# Inelastic mean free path from optical loss data with quadratic dispersion

## Statement

An electron of kinetic energy $E$ moves through a homogeneous, isotropic solid. Let $\varepsilon(q,W)$ be the relative dielectric function at wave number $q$ and energy loss $W$, and let

$$P(w)=\operatorname{Im}\left[-\frac{1}{\varepsilon(0,w)}\right]$$

be the optical loss function, with $w$ an energy. Then the inelastic mean free path $\lambda$ obeys

$$\boxed{\;\frac1\lambda=\frac{1}{2\pi a_0E}\int_0^{E/2}P(w)\,L(w)\,dw,\qquad L=\ln\frac{(1+s)(3+s)}{(1-s)(3-s)},\qquad s=\sqrt{1-\frac{2w}{E}}\;}$$

where $a_0$ is the Bohr radius.

The premises are:

1. The electron has the free mass $m$ and is described by plane waves. $E$ is measured from the bottom of its parabolic band, whose states are otherwise empty.
2. Scattering is treated in the first Born approximation, without exchange. The solid responds linearly and starts in its ground state.
3. A loss pole at $w$ for $q=0$ moves to $W=w+Q$, with $Q=\hbar^2q^2/(2m)$.
4. Each pole keeps its first energy moment, that is, its strength times its energy, as it moves.

SI units are used, $e$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity. The symbol $w$ denotes the pole energy at $q=0$, and $W$ the energy that the electron loses.

## Problem 1. From the scattering rate to the loss integral

Show that

$$\frac1\lambda=\frac{1}{\pi a_0E}\iint\frac{dq}{q}\,dW\,\operatorname{Im}\left[-\frac{1}{\varepsilon(q,W)}\right],\qquad 0<W\le 2\sqrt{EQ}-Q .$$

**Solution.** Let $U_q=e^2/(\varepsilon_0q^2)$ be the Fourier transform of the Coulomb energy, and $S(q,W)$ the spectrum of density fluctuations per unit volume and energy. The golden rule gives the scattering rate

$$\Gamma=\frac{2\pi}{\hbar}\int\frac{d^3q}{(2\pi)^3}\,U_q^2\,S(q,W).$$

For a solid in its ground state and $W>0$, the fluctuation–dissipation theorem reads $S=\operatorname{Im}[-1/\varepsilon]/(\pi U_q)$. Hence

$$\Gamma=\frac{2}{\hbar}\int\frac{d^3q}{(2\pi)^3}\,\frac{e^2}{\varepsilon_0q^2}\operatorname{Im}\left[-\frac{1}{\varepsilon(q,W)}\right].$$

If the electron has speed $v$ and gives up momentum $\hbar\mathbf q$ at angle $\theta$ to its path, energy conservation requires

$$W=\hbar vq\cos\theta-Q=2\sqrt{EQ}\,\cos\theta-Q .$$

The condition $\cos\theta\le1$ is the stated upper limit on $W$. At fixed $q$, $d\cos\theta=dW/(\hbar vq)$, so $d^3q=2\pi q^2\,dq\,dW/(\hbar vq)$. Since $1/\lambda=\Gamma/v$,

$$\frac1\lambda=\frac{e^2}{2\pi^2\varepsilon_0\hbar^2v^2}\iint\frac{dq}{q}\,dW\,\operatorname{Im}\left[-\frac{1}{\varepsilon(q,W)}\right].$$

With $v^2=2E/m$ and $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$, the prefactor becomes $1/(\pi a_0E)$.

## Problem 2. Extending the optical loss function to finite $q$

Show that premises 3 and 4 give

$$\operatorname{Im}\left[-\frac{1}{\varepsilon(q,W)}\right]=\int_0^\infty dw\,\frac{w}{W}\,P(w)\,\delta(W-w-Q),$$

and that the first moment $\int_0^\infty W\operatorname{Im}[-1/\varepsilon(q,W)]\,dW$ does not depend on $q$.

**Solution.** The optical loss function is a continuous set of poles, with strength $P(w)\,dw$ at $w$. At wave number $q$ such a pole sits at $w+Q$ with strength $c\,P(w)\,dw$. Conservation of its first moment requires

$$c\,(w+Q)=w,\qquad\text{so}\qquad c=\frac{w}{w+Q}=\frac wW .$$

Adding the poles gives the stated integral. Multiplying by $W$ and integrating over $W$ cancels the denominator and removes the delta function, which leaves $\int_0^\infty wP(w)\,dw$ for every $q$.

## Problem 3. The recoil energies open to one pole

Show that a pole at $w$ can be excited if and only if $w\le E/2$, and that $Q$ then runs between

$$Q_\pm=\frac E4(1\pm s)^2 .$$

Show also that the electron keeps at least the energy $E(1-s)^2/4$.

**Solution.** Put $W=w+Q$ into the limit of Problem 1:

$$w+2Q\le2\sqrt{EQ}.$$

This is a quadratic inequality in $\sqrt Q$. The roots of the corresponding equation are

$$\sqrt{Q_\pm}=\frac{\sqrt E\pm\sqrt{E-2w}}{2}=\frac{\sqrt E}{2}(1\pm s).$$

They are real if and only if $w\le E/2$, and the inequality holds between them. Since $w=E(1-s^2)/2$,

$$w+Q_\pm=\frac E4(1\pm s)\left[(1\pm s)+2(1\mp s)\right]=\frac E4(1\pm s)(3\mp s).$$

The largest loss is $w+Q_+$. The remaining energy is therefore

$$E-\frac E4(1+s)(3-s)=\frac E4(1-s)^2\ge0 .$$

The final state thus lies in the parabolic band, which premise 1 takes as empty, so no final state is blocked.

## Problem 4. The logarithm

Derive the boxed formula, and find $L$ for $w\ll E$ and for $w\to E/2$.

**Solution.** From $Q\propto q^2$ follows $dq/q=dQ/(2Q)$. Insert the result of Problem 2 into that of Problem 1 and use the delta function to integrate over $W$:

$$\frac1\lambda=\frac{1}{2\pi a_0E}\int_0^{E/2}dw\,P(w)\int_{Q_-}^{Q_+}\frac{w\,dQ}{Q(Q+w)} .$$

The inner integrand equals $1/Q-1/(Q+w)$. The inner integral is therefore

$$\left[\ln\frac{Q}{Q+w}\right]_{Q_-}^{Q_+}=\ln\frac{1+s}{3-s}-\ln\frac{1-s}{3+s}=L ,$$

where the sums $w+Q_\pm$ come from Problem 3. This proves the boxed formula.

For $w\ll E$, $1-s\to w/E$, while the other factors tend to $2$, $4$ and $2$. Thus

$$L\to\ln\frac{4E}{w}.$$

For $w\to E/2$, $s\to0$, and expansion of the four logarithms gives

$$L\to 2s+\frac{2s}{3}=\frac{8s}{3}.$$

The weight of a pole therefore vanishes as the square root of its distance from $E/2$.

The full logarithm $L$ lies between its two limiting forms, approaching $\ln(4E/w)$ from below at small $w/E$ and $8s/3$ from above as $w\to E/2$. All three are plotted against $w/E$, the only variable on which they depend.

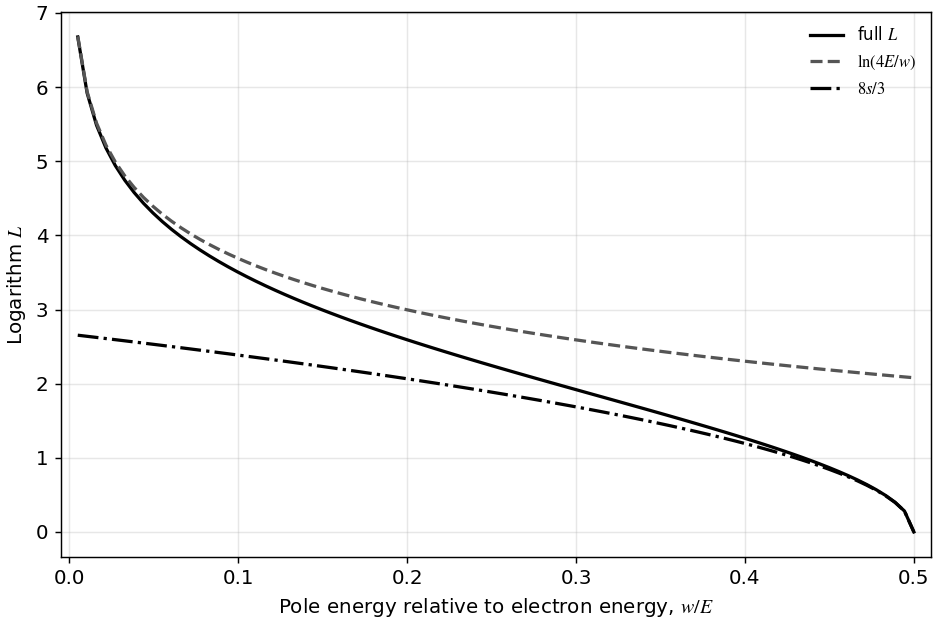

## Problem 5. Electrons of 90 eV in a model of hafnium dioxide

A model oxide takes the place of hafnium dioxide. Its optical loss function is assumed to be zero below a gap of 6 eV and to consist of two bands above it:

$$P(w)=\sum_{j=1}^{2}\frac{f_j\,w_j^2\,\gamma_j\,w}{(w_j^2-w^2)^2+\gamma_j^2w^2}.$$

The assumed parameters are:

| Band $j$ | $f_j$ | $w_j$ (eV) | $\gamma_j$ (eV) |
|---|---|---|---|
| 1 | 0.2 | 16 | 8 |
| 2 | 0.5 | 32 | 20 |

Find $\lambda$ at $E=$ 90 eV, the share of each band in $1/\lambda$, and the probability that an electron covers a path of 1 nm without an inelastic event.

**Solution.** Poles between the gap and $E/2=$ 45 eV contribute. With $x=w/E$ the boxed formula becomes

$$\frac1\lambda=\frac{J_1+J_2}{2\pi a_0},\qquad J_j=\int_{E_g/E}^{1/2}P_j(xE)\,L(xE)\,dx ,$$

where $E_g$ is the gap and $P_j$ the term of band $j$. For a pole at the centre of each band, Problems 3 and 4 give the range of losses and the logarithm. Numerical integration from $E_g$ to $E/2$ gives $J_j$:

| Band $j$ | Smallest loss at $w_j$ (eV) | Largest loss at $w_j$ (eV) | $L(w_j)$ | $J_j$ | Share of $1/\lambda$ (%) |
|---|---|---|---|---|---|
| 1 | 16.9 | 89.1 | 2.76 | 0.124 | 27.2 |
| 2 | 36.8 | 85.2 | 1.56 | 0.333 | 72.8 |

The inverse mean free path is 1.38 nm$^{-1}$, so

$$\lambda=0.727\ \text{nm}.$$

Until its first inelastic event the electron keeps the energy $E$, and hence the same $\lambda$. The probability of covering the path length $d$ without such an event is therefore $e^{-d/\lambda}$, which is 0.253 for $d=$ 1 nm. These values belong to the model oxide with its assumed loss function.